# Notes on the singlet probability: what if the exchange is not zero?

**The result I am probing.** My model is a radical ion pair born in the singlet state, with one unpolarised proton on ion 1 and equal $g$ values on both ions. I leave out relaxation and recombination. The isotropic hyperfine coupling $a$ is an angular frequency and taken positive. Without exchange,

$$P_S(t)=\tfrac58+\tfrac38\cos at\quad\text{(zero field)},\qquad P_S(t)=\tfrac12+\tfrac12\cos\tfrac{at}{2}\quad\text{(high field)}.$$

"High field" means that the electron Zeeman splitting decouples $T_\pm$ and leaves the secular hyperfine term $a S_{1z}I_z$.

## Where the assumption enters

I start from $P_S=\tfrac14-\langle\mathbf S_1\cdot\mathbf S_2\rangle$. At zero field without exchange, $H/\hbar=a\,\mathbf I\cdot\mathbf S_1$, so electron 2 stands still and I need just the motion of $\mathbf S_1$. I split it as

$$\mathbf S_1=\tfrac12(\mathbf S_1+\mathbf I)+\tfrac12(\mathbf S_1-\mathbf I).$$

The first part is conserved. The second connects the singlet and triplet of the electron–proton pair, which are $a$ apart, so it oscillates at $a$. Averaging over the unpolarised proton leaves $\mathbf S_1(1+\cos at)/2$. The initial correlation $-\tfrac34$ shrinks by this factor, which gives the zero-field formula.

Exchange adds a term in $\mathbf S_1\cdot\mathbf S_2$, which does not commute with $\mathbf I\cdot\mathbf S_1$. Electron 2 no longer stands still, and this argument stops there.

## Putting the exchange back

My convention is $\hbar j=E_S-E_T$, so that

$$H/\hbar=a\,\mathbf I\cdot\mathbf S_1+j\,\hat P_S ,\qquad x=j/a .$$

**Zero field.** Total spin is conserved, and a singlet pair plus a proton has total spin $\tfrac12$. For each projection I therefore have two states: the proton combined with $S$ or with $T$.

- In the $S$ state, $\langle\mathbf I\cdot\mathbf S_1\rangle=0$.
- In the $T$ state, $\langle\mathbf I\cdot(\mathbf S_1+\mathbf S_2)\rangle=-1$, and the two electrons share this equally, so $\langle\mathbf I\cdot\mathbf S_1\rangle=-\tfrac12$.
- The eigenvalues of $\mathbf I\cdot\mathbf S_1$ are $\tfrac14$ and $-\tfrac34$. The trace $-\tfrac12$ requires one of each, and the determinant $-\tfrac3{16}$ then fixes the off-diagonal element as $\sqrt3/4$, up to a phase.

Hence

$$\frac H\hbar=\begin{pmatrix} j & \sqrt3\,a/4\\ \sqrt3\,a/4 & -a/2\end{pmatrix},\qquad \Omega=a\sqrt{1+x+x^2},$$

and the two-level formula gives

$$P_S(t)=1-\frac{3a^2}{8\Omega^2}\,(1-\cos\Omega t).$$

At fixed $t$, with $|x|\ll1$ and $|j|t\ll1$, the first correction is

$$\delta P_S=x\left[\tfrac38(1-\cos at)-\tfrac{3}{16}\,at\sin at\right].$$

The first term changes the depth of the oscillation, the second its frequency. Averaged over a full period of the closed form,

$$\overline{P_S}=1-\frac{3}{8(1+x+x^2)}=\tfrac58+\tfrac38x+O(x^2).$$

**High field.** Now $S$ and $T_0$ are coupled by an element of size $a/4$ for either proton projection. With $\Omega_h=\sqrt{a^2/4+j^2}$,

$$P_S(t)=1-\frac{a^2}{8\Omega_h^2}(1-\cos\Omega_h t),\qquad \overline{P_S}=1-\frac{1}{2(1+4x^2)}=\tfrac12+2x^2+O(x^4).$$

This is even in $j$, so the first correction is quadratic.

The difference comes from the diagonal hyperfine element $-a/2$, present at zero field and absent at high field. For $-a<j<0$ the two diagonal elements of the zero-field matrix are closer than without exchange. At $j=-a/2$ they coincide, and $P_S$ reaches zero: exchange can deepen the conversion.

How does the period-averaged singlet probability respond to the sign and size of the exchange? I plot the closed forms of $\overline{P_S}$ at zero and high field against $x=j/a$, the only parameter they contain. The high-field curve is symmetric about its minimum at $x=0$, whereas the zero-field curve passes $x=0$ with a slope and has its minimum at $x=-1/2$, where it lies below the high-field curve.

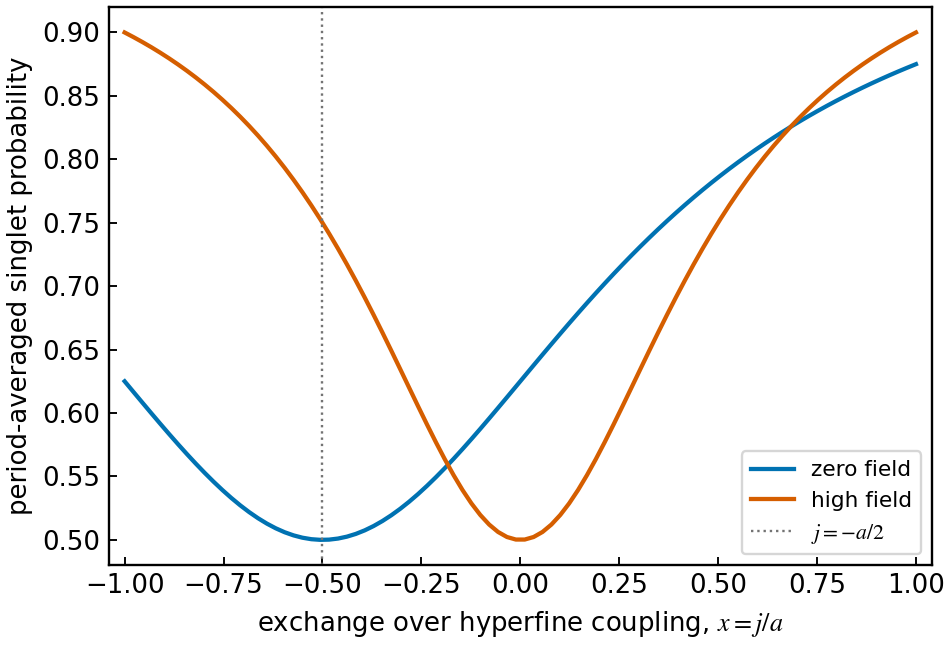

## Size for the one-proton pair

The coupling is 1 mT in field units. I convert with an assumed $g=$ 2, which gives $a=$ 1.76 × 10⁸ s⁻¹. For the exchange I assume $|j|$ equivalent to 0.05 mT, so $|x|=$ 0.0500. The shifts of the period-averaged singlet probability are then:

| Case | Leading term | Closed form |
|---|---|---|
| Zero field, $j>0$ | 0.0187 | 0.0187 |
| Zero field, $j<0$ | −0.0187 | −0.0187 |
| High field, either sign | 0.00500 | 0.00495 |

For $j>0$, I also check the time $t=\pi/a=$ 17.9 ns, where the exchange-free $P_S$ has its first minimum of $\tfrac14$. The first-order correction there is $\tfrac34x=$ 0.0375; the closed form gives 0.0386.

The frequency error accumulates. After $\pi/(\Omega-a)=$ 689 ns, $\cos\Omega t$ and $\cos at$ have opposite signs and equal size. Here $jt=$ 6.06, so I must use the closed form, not the expansion.

The difference between the zero-field and high-field averages is $\tfrac18$ without exchange. For the assumed positive $j$ it becomes 0.139, a change of 11.0 percent. For this model pair, the small exchange therefore enters the field effect mainly through the zero-field average, and with the sign of $j$.